\section*{The angular-momentum cutoff of augmented plane waves}

An augmented plane wave (APW) is a plane wave between the atoms, continued into a sphere around each atom as a sum of partial waves. A basis of such functions has two cutoffs: the largest wave number $K_{\max}$ and the largest angular momentum $l_{\max}$ kept in a sphere. We show that the sphere radius $R$ ties them together. The threshold for matching the two pieces on the sphere lies at $l_{\max}=RK_{\max}$, and a margin that grows as the cube root of $RK_{\max}$ brings the mismatch below any chosen tolerance.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The crystal is divided into non-overlapping spheres centred on the atoms and the interstitial region between them. The potential is spherically symmetric in each sphere and constant outside (the muffin-tin form).
\item In the interstitial region a basis function is $e^{i\mathbf K\cdot\mathbf r}$, with $\mathbf K=\mathbf k+\mathbf G$, Bloch vector $\mathbf k$ and reciprocal lattice vector $\mathbf G$. Its amplitude is one, and its wave number obeys $K=|\mathbf K|\le K_{\max}$.
\item In a sphere of radius $R$ the basis function is a combination of the partial waves $u_l(r)Y_{lm}(\hat{\mathbf r})$ with $l\le l_{\max}$. Here $u_l$ is the regular solution of the radial Schr\"odinger equation at a chosen energy $E$, and we require $u_l(R)\ne0$.
\item The mismatch is measured by the squared modulus of the jump in the function's value across the sphere, averaged over the surface.
\end{enumerate}

The origin is at the centre of the sphere. Moving it multiplies the function by a phase factor, which leaves the mismatch unchanged. The spherical harmonics $Y_{lm}$ are orthonormal on the unit sphere, $P_l$ is the Legendre polynomial with $P_l(1)=1$, and $j_l$ is the spherical Bessel function. A hat marks a unit vector. We abbreviate
\begin{equation}
L=l_{\max},\qquad x=KR,\qquad X=RK_{\max},
\end{equation}
and treat $x$ as a continuous variable with $0<x\le X$.

\subsection*{Step 1: the jump at the sphere surface}

On the sphere, Rayleigh's expansion of the plane wave reads
\begin{equation}\label{eq:rayleigh}
e^{i\mathbf K\cdot R\hat{\mathbf r}}
=4\pi\sum_{l=0}^{\infty}\sum_{m=-l}^{l} i^l j_l(x)\,Y_{lm}^*(\hat{\mathbf K})\,Y_{lm}(\hat{\mathbf r}).
\end{equation}
The inner function is $\sum_{l\le L}\sum_m A_{lm}u_l(r)Y_{lm}(\hat{\mathbf r})$. Because the harmonics are orthogonal, each pair $(l,m)$ adds its own non-negative term to the mean-square jump. The best choice of coefficients makes every term with $l\le L$ zero:
\begin{equation}
A_{lm}=4\pi i^l\,\frac{j_l(x)}{u_l(R)}\,Y_{lm}^*(\hat{\mathbf K}).
\end{equation}
The terms with $l>L$ have no partner inside. By the addition theorem, $4\pi\sum_m Y_{lm}^*(\hat{\mathbf K})Y_{lm}(\hat{\mathbf r})=(2l+1)P_l(t)$ with $t=\hat{\mathbf K}\cdot\hat{\mathbf r}$, they leave the jump
\begin{equation}
D(t)=\sum_{l>L}(2l+1)\,i^l j_l(x)P_l(t).
\end{equation}
The surface average is $\frac12\int_{-1}^{1}dt$, and the average of $P_lP_{l'}$ is $\delta_{ll'}/(2l+1)$. The mean-square jump is therefore
\begin{equation}\label{eq:tail}
T_L(x)=\frac12\int_{-1}^{1}|D|^2\,dt=\sum_{l>L}w_l(x),
\qquad w_l(x)=(2l+1)\,j_l(x)^2 .
\end{equation}
The radial functions have dropped out. The mismatch is the tail of the weights $w_l$, and it depends on the wave number and the radius through their product $x$. Its square root $\sqrt{T_L}$ is the root-mean-square (rms) jump as a fraction of the plane-wave amplitude.

\subsection*{Step 2: counting nodes}

Along a great circle, a real sum of harmonics with $l\le L$ is a trigonometric polynomial of degree at most $L$ in the angle $\varphi$. Unless it vanishes identically it has at most $2L$ nodes, and $\cos L\varphi$ attains this number. The circumference is $2\pi R$, so these nodes have a density of $L/(\pi R)$ per unit length.

The real part of the shortest plane wave has nodal planes a distance $\pi/K_{\max}$ apart. Where the circle runs parallel to $\mathbf K$, it meets them at a density of $K_{\max}/\pi$. Equating the two densities gives
\begin{equation}\label{eq:rule}
\frac{L}{\pi R}=\frac{K_{\max}}{\pi}
\qquad\Longrightarrow\qquad l_{\max}=RK_{\max}.
\end{equation}
The following steps prove that this value is the threshold of the tail \eqref{eq:tail} and bound the mismatch beyond it.

\subsection*{Step 3: decay and sum rule of the weights}

Poisson's integral for the spherical Bessel function is
\begin{equation}
j_l(x)=\frac{x^l}{2^{l+1}\,l!}\int_{-1}^{1}(1-t^2)^l\cos(xt)\,dt .
\end{equation}
With the cosine replaced by one, the integral equals $2^{l+1}l!/(2l+1)!!$, where $(2l+1)!!=1\cdot3\cdots(2l+1)$. Hence $|j_l(x)|\le x^l/(2l+1)!!$. Stirling's inequality $\Gamma(z)\ge\sqrt{2\pi}\,z^{z-1/2}e^{-z}$, valid for $z>0$, gives at $z=l+\frac12$
\begin{equation}
\frac{(2l+1)!!}{2l+1}=\frac{2^l\,\Gamma(l+\frac12)}{\sqrt\pi}
\ge\sqrt{\frac2e}\left(\frac{2l+1}{e}\right)^{l}.
\end{equation}
Combining the two inequalities, we find
\begin{equation}\label{eq:decay}
w_l(x)\le\frac{e}{2(2l+1)}\left(\frac{e\,x}{2l+1}\right)^{2l}.
\end{equation}
At fixed $x$ the ratio of the two sides tends to one as $l\to\infty$: the factor $(1-t^2)^l$ concentrates at $t=0$, where the cosine is one, and the ratio of the two sides of Stirling's inequality also tends to one. The weights thus fall faster than any exponential in $l$. The base of the power in \eqref{eq:decay} drops below one at $2l+1=ex$.

To obtain sums over the weights, take two wave vectors $\mathbf K$ and $\mathbf K'$ of the same length, at an angle $\theta$ to each other, and put $\sigma=\sin(\theta/2)$. Then $R|\mathbf K-\mathbf K'|=2x\sigma$ and $\cos\theta=1-2\sigma^2$. We average $e^{i(\mathbf K-\mathbf K')\cdot R\hat{\mathbf r}}$ over the sphere in two ways. Regarded as one plane wave, it averages to the $l=0$ term of \eqref{eq:rayleigh}, which is $j_0(2x\sigma)$. Regarded as a product of two plane waves, each expanded by \eqref{eq:rayleigh}, it averages to $\sum_l w_lP_l(\cos\theta)$ by orthonormality and the addition theorem. Therefore
\begin{equation}\label{eq:gen}
\sum_{l=0}^{\infty}w_l(x)\,P_l(1-2\sigma^2)=\frac{\sin 2x\sigma}{2x\sigma}.
\end{equation}
Laplace's integral for $P_l$ gives $|P_l(t)|\le(2|t|+1)^l$ for complex $t$. With \eqref{eq:decay}, the series then converges uniformly on every bounded set of complex $\sigma$. Both sides are entire functions, so by the identity theorem \eqref{eq:gen} holds for all complex $\sigma$. At $\sigma=0$ it is the sum rule
\begin{equation}\label{eq:sum}
\sum_{l=0}^{\infty}(2l+1)\,j_l(x)^2=1 .
\end{equation}
The weights form a probability distribution over $l$, and $T_L$ is the share of the plane wave's surface intensity that the cutoff discards.

\subsection*{Step 4: the threshold}

The Legendre polynomial has the terminating expansion
\begin{equation}
P_l(1-2\sigma^2)=\sum_{k\ge0}\frac{(-1)^k\sigma^{2k}}{(k!)^2}\,Q_k(l),
\qquad Q_k(l)=\prod_{p=0}^{k-1}\bigl[l(l+1)-p(p+1)\bigr],
\end{equation}
with $Q_0=1$. The right side of \eqref{eq:gen} has the series $\sum_k(-1)^k(2x\sigma)^{2k}/(2k+1)!$. Comparing the coefficients of $\sigma^{2k}$ gives
\begin{equation}\label{eq:moments}
\sum_l w_l\,Q_k(l)=\frac{4^k(k!)^2}{(2k+1)!}\,x^{2k}.
\end{equation}
For $k=1$ this says that the mean of $l(l+1)$ is $2x^2/3$, so the angular momenta present on the sphere scale with $x$.

Introduce the scaled variable $y=l(l+1)/x^2$. The product $Q_k$ is a polynomial of degree $k$ in $l(l+1)$ with leading coefficient one. Divide \eqref{eq:moments} by $x^{2k}$ and let $x\to\infty$. By induction on $k$ the lower powers drop out, and
\begin{equation}
\sum_l w_l\,y^k\;\longrightarrow\;\frac{4^k(k!)^2}{(2k+1)!}
=\int_0^1\frac{y^k\,dy}{2\sqrt{1-y}},
\end{equation}
where the last equality is Euler's beta integral. A distribution on a bounded interval is determined by its moments. The moment convergence theorem then states that the distribution of $y$ tends to the density $1/(2\sqrt{1-y})$ on $0<y<1$.

Let the cutoff grow with $x$ so that $L/x\to\lambda$. The tail $l>L$ becomes the range $y>\lambda^2$, and integrating the density over it gives
\begin{equation}\label{eq:limit}
T_L(x)\;\longrightarrow\;
\begin{cases}
\sqrt{1-\lambda^2}, & 0\le\lambda<1,\\
0, & \lambda\ge1 .
\end{cases}
\end{equation}
A cutoff that is a fixed fraction $\lambda<1$ of $x$ leaves a finite mismatch, however large $x$ becomes. The smallest ratio for which the mismatch vanishes in the limit is $\lambda=1$, the value found by counting nodes.

\subsection*{Step 5: the turning region and the worst plane wave}

The function $f_l(x)=xj_l(x)$ obeys the free radial equation
\begin{equation}\label{eq:radial}
f_l''=\left[\frac{l(l+1)}{x^2}-1\right]f_l .
\end{equation}
The bracket changes sign at the turning point $x_l=\sqrt{l(l+1)}$. There the centrifugal energy $\hbar^2l(l+1)/(2m_eR^2)$ equals the kinetic energy $\hbar^2K^2/(2m_e)$, with $m_e$ the electron mass. For $x<x_l$ the sphere surface lies under the centrifugal barrier of that partial wave.

To first order in $x_l-x$ the bracket is $2(x_l-x)/x_l$. With the substitution
\begin{equation}\label{eq:width}
s=\frac{x_l-x}{\Delta},\qquad \Delta=\left(\frac{x_l}{2}\right)^{1/3},
\end{equation}
the linearised equation becomes Airy's equation, $d^2f_l/ds^2=sf_l$, which contains no parameter. The change from oscillation to decay therefore takes place over a width $\Delta$. Since $x_l$ lies between $l$ and $l+\frac12$, the turning region is centred near $l=x$ and has a width of order $(x/2)^{1/3}$ in $l$.

Next we locate the plane wave with the largest mismatch. The recurrence $(2l+1)j_l'=l\,j_{l-1}-(l+1)j_{l+1}$ gives
\begin{equation}
\frac{dw_l}{dx}=2l\,j_{l-1}j_l-2(l+1)\,j_lj_{l+1}.
\end{equation}
Summed from $l=0$ to $L$, these terms cancel in pairs except for the last. By \eqref{eq:sum} the tail is one minus the sum of the retained weights, so
\begin{equation}\label{eq:slope}
\frac{dT_L}{dx}=2(L+1)\,j_L(x)\,j_{L+1}(x).
\end{equation}
Near $x=0$, $f_l$ is positive and rising. By \eqref{eq:radial} it curves upward as long as $x<x_l$, so it stays positive up to the turning point. If $L\ge X$, both Bessel functions in \eqref{eq:slope} are thus positive for $0<x\le X$, and
\begin{equation}\label{eq:worst}
T_L(x)\le T_L(X)\qquad(L\ge X).
\end{equation}
A tolerance met at $K_{\max}$ is then met by every function of the basis. By the triangle inequality, a combination of basis functions with coefficients $c_{\mathbf K}$ has an rms jump of at most $\sqrt{T_L(X)}\,\sum_{\mathbf K}|c_{\mathbf K}|$.

\subsection*{Step 6: a bound on the whole tail}

Let $n=L+1$ be the first omitted angular momentum, and suppose $n>x$. Put $\sigma=i\sinh\tau$ with $\tau>0$ in \eqref{eq:gen}:
\begin{equation}\label{eq:imag}
\sum_l w_l\,P_l(\cosh2\tau)=\frac{\sinh(2x\sinh\tau)}{2x\sinh\tau}
\le\frac{e^{2x\sinh\tau}}{4x\sinh\tau}.
\end{equation}
We need two properties of $P_l(t)$ for $t>1$. First, the Legendre recurrence can be written as
\begin{equation}
(l+1)(P_{l+1}-P_l)=(2l+1)(t-1)P_l+l\,(P_l-P_{l-1}),
\end{equation}
which shows by induction from $P_0=1$ that $P_l(t)$ is positive and increases with $l$. The left side of \eqref{eq:imag} is therefore at least $T_L\,P_n(\cosh2\tau)$.

Second, the Fourier expansion of the Legendre polynomial, taken at an imaginary angle, has positive terms:
\begin{equation}
P_n(\cosh2\tau)=\sum_{p=0}^{n}g_p\,g_{n-p}\,e^{2(n-2p)\tau},
\qquad g_p=\frac{1}{4^p}\binom{2p}{p}.
\end{equation}
The sequence $\sqrt n\,g_n$ equals $\frac12$ at $n=1$ and increases, because the squared ratio of successive members is $(2n+1)^2/[4n(n+1)]>1$. Keeping the term $p=0$ gives $P_n(\cosh2\tau)\ge e^{2n\tau}/(2\sqrt n)$. Together with \eqref{eq:imag}, the two properties yield
\begin{equation}
T_L(x)\le\frac{\sqrt n}{2x\sinh\tau}\,\exp\bigl(2x\sinh\tau-2n\tau\bigr).
\end{equation}
This holds for every $\tau>0$. The exponent is smallest at $\cosh\tau=n/x$, where $x\sinh\tau=S=\sqrt{n^2-x^2}$. With this choice,
\begin{equation}\label{eq:bound}
T_L(x)\le B(n,x)=\frac{\sqrt n}{2S}\,e^{-2\Phi},
\qquad \Phi=n\,\mathrm{arcosh}\frac nx-S .
\end{equation}
At fixed $x$ the prefactor falls and $\Phi$ rises with $n$, so $B$ decreases steadily as the cutoff is raised.

The turning width is contained in this bound. The exponent $\Phi$ vanishes at $x=n$ and has the derivative $\partial\Phi/\partial x=-\sqrt{n^2/x^2-1}$. Moreover, for $0<z\le n$,
\begin{equation}
\frac{n^2}{z^2}-1-\frac{2(n-z)}{n}=\frac{(n-z)^2(n+2z)}{nz^2}\ge0 .
\end{equation}
With $\delta=n-x$ and $\Delta_n=(n/2)^{1/3}$ it follows that
\begin{equation}
\Phi=\int_x^n\sqrt{\frac{n^2}{z^2}-1}\;dz
\ge\int_x^n\sqrt{\frac{2(n-z)}{n}}\;dz
=\frac23\left(\frac{\delta}{\Delta_n}\right)^{3/2}.
\end{equation}
Since $S^2=\delta(n+x)\ge n\delta$, the bound \eqref{eq:bound} implies
\begin{equation}\label{eq:airy}
T_L(x)\le\frac{1}{2\sqrt\delta}\,
\exp\left[-\frac43\left(\frac{\delta}{\Delta_n}\right)^{3/2}\right].
\end{equation}
The excess of $n$ over $x$ enters the exponent in units of the turning width \eqref{eq:width}, with $n$ in place of $x_l$.

For the range far beyond the turning region, put $v=S/n<1$. Then $e^{-\Phi}=\{xe^{v}/[n(1+v)]\}^n$. The function $e^v/(1+v)$ increases for $v>0$ and reaches $e/2$ at $v=1$, so
\begin{equation}
T_L(x)\le\frac{\sqrt n}{2S}\left(\frac{e\,x}{2n}\right)^{2n}.
\end{equation}
The whole tail thus obeys a bound of the same form as the single weights in \eqref{eq:decay}.

\subsection*{Result}

Under premises 1 to 4, the threshold of the angular-momentum cutoff for large $RK_{\max}$ is, by \eqref{eq:limit},
\begin{equation}
l_{\max}\simeq RK_{\max}.
\end{equation}
For finite $RK_{\max}$, choose a tolerance $\eta$ for the rms jump, with $0<\eta^2<\frac12$. If $L\ge X$, then $\delta\ge1$ at $x=X$, and the prefactor in \eqref{eq:airy} is at most $\frac12$. Solving for $\delta$ and using \eqref{eq:worst}, we find that every basis function meets the tolerance when $l_{\max}\ge RK_{\max}$ and
\begin{equation}\label{eq:final}
l_{\max}+1\;\ge\;RK_{\max}
+\left(\frac{l_{\max}+1}{2}\right)^{1/3}
\left[\frac34\ln\frac{1}{2\eta^2}\right]^{2/3}.
\end{equation}
At fixed $\eta$, the margin that this condition demands grows as $(RK_{\max})^{1/3}$, so its ratio to $RK_{\max}$ tends to zero. Because \eqref{eq:airy} was obtained by weakening \eqref{eq:bound}, the condition $B(L+1,X)\le\eta^2$ with $L\ge X$ is also sufficient, and it demands no larger a cutoff. Both conditions are independent of the potential in the sphere and of the energy $E$. All spheres of a crystal share one $K_{\max}$, so their thresholds are in the ratio of their radii.

\subsection*{Illustration: barium and oxygen spheres in BaTiO$_3$}

Tetragonal BaTiO$_3$ has the lattice constants $a=3.994$~\AA\ and $c=4.034$~\AA\ at 300~K (compiled values, listed by Wikipedia). For a model cell we assume undisplaced perovskite positions: Ba at the corners, Ti at the body centre and O at the face centres. We also assume the sphere radii $R_{\mathrm{Ba}}=1.5$~\AA, $R_{\mathrm{Ti}}=1.1$~\AA\ and $R_{\mathrm O}=0.8$~\AA. The shortest Ba--O distance is $a/\sqrt2=2.82$~\AA\ and the shortest Ti--O distance is $a/2=2.00$~\AA. These and all other distances between atoms exceed the corresponding sums of radii, as premise 1 requires.

We assume $K_{\max}=9$~\AA$^{-1}$, which corresponds to a kinetic energy $\hbar^2K_{\max}^2/(2m_e)$ of 309~eV, and a tolerance $\eta=0.01$. The results below belong to this model. In the table, $L_0$ is the value \eqref{eq:rule} rounded up to an integer, and $L_1$ is the smallest cutoff with $B(L_1+1,X)\le\eta^2$. The rms jumps are evaluated from the sum \eqref{eq:tail} at $K=K_{\max}$.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & O sphere & Ba sphere\\
\hline
$X=RK_{\max}$ & 7.2 & 13.5\\
Turning width $(X/2)^{1/3}$ & 1.53 & 1.89\\
Threshold cutoff $L_0$ & 8 & 14\\
Rms jump at $L_0$ (\%) & 10.2 & 14.5\\
Sufficient cutoff $L_1$ & 12 & 19\\
Margin $L_1-X$ & 4.8 & 5.5\\
Bound $\sqrt B$ at $L_1$ (\%) & 0.360 & 0.609\\
Rms jump at $L_1$ (\%) & 0.141 & 0.226\\
Partial waves $(L_1+1)^2$ & 169 & 400\\
\hline
\end{tabular}
\end{center}

At the threshold cutoff $L_0$ each sphere retains more than nine tenths of the surface intensity, but the rms jump still exceeds the tolerance. At $L_1$ the jump lies below its bound, and the bound lies below the tolerance.

How fast does the mismatch fall once the cutoff passes the threshold? The figure shows the rms jump $\sqrt{T_L(X)}$ for the O sphere ($X=7.2$) and the Ba sphere ($X=13.5$) as steps centred on the integers $L=l_{\max}$, together with the bound $\sqrt{B(L+1,X)}$, which is replaced by one where it exceeds one or does not apply. The jump declines slowly up to $l_{\max}\simeq X$ and then ever more steeply, and the first integer cutoffs at which the bound lies below $\eta=0.01$ are $L_1=12$ for O and $L_1=19$ for Ba.

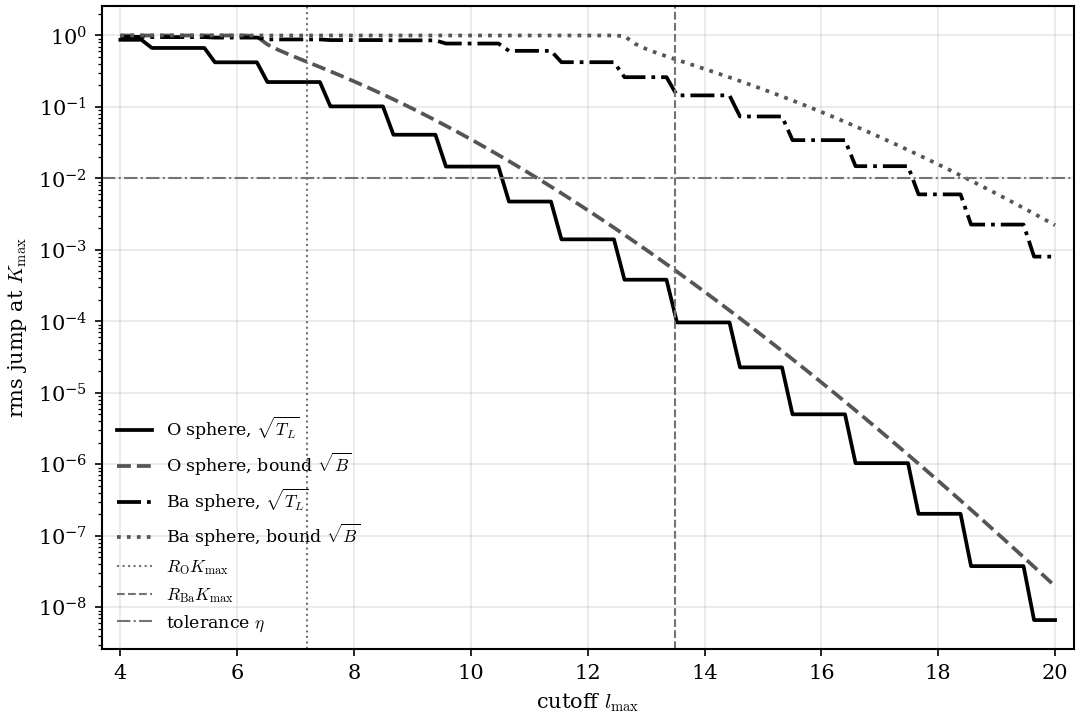

The threshold of the Ba sphere is $R_{\mathrm{Ba}}/R_{\mathrm O}=1.875$ times that of the O sphere. If the oxygen value $l_{\max}=8$ is applied to the Ba sphere, the ratio $l_{\max}/X$ is 0.593, which is below the threshold. The discarded share of the surface intensity at $K_{\max}$ is then 0.743, more than one half. A cutoff common to all spheres must therefore be set by the largest radius, and in this model $l_{\max}=19$ meets the tolerance on every sphere, by \eqref{eq:worst}.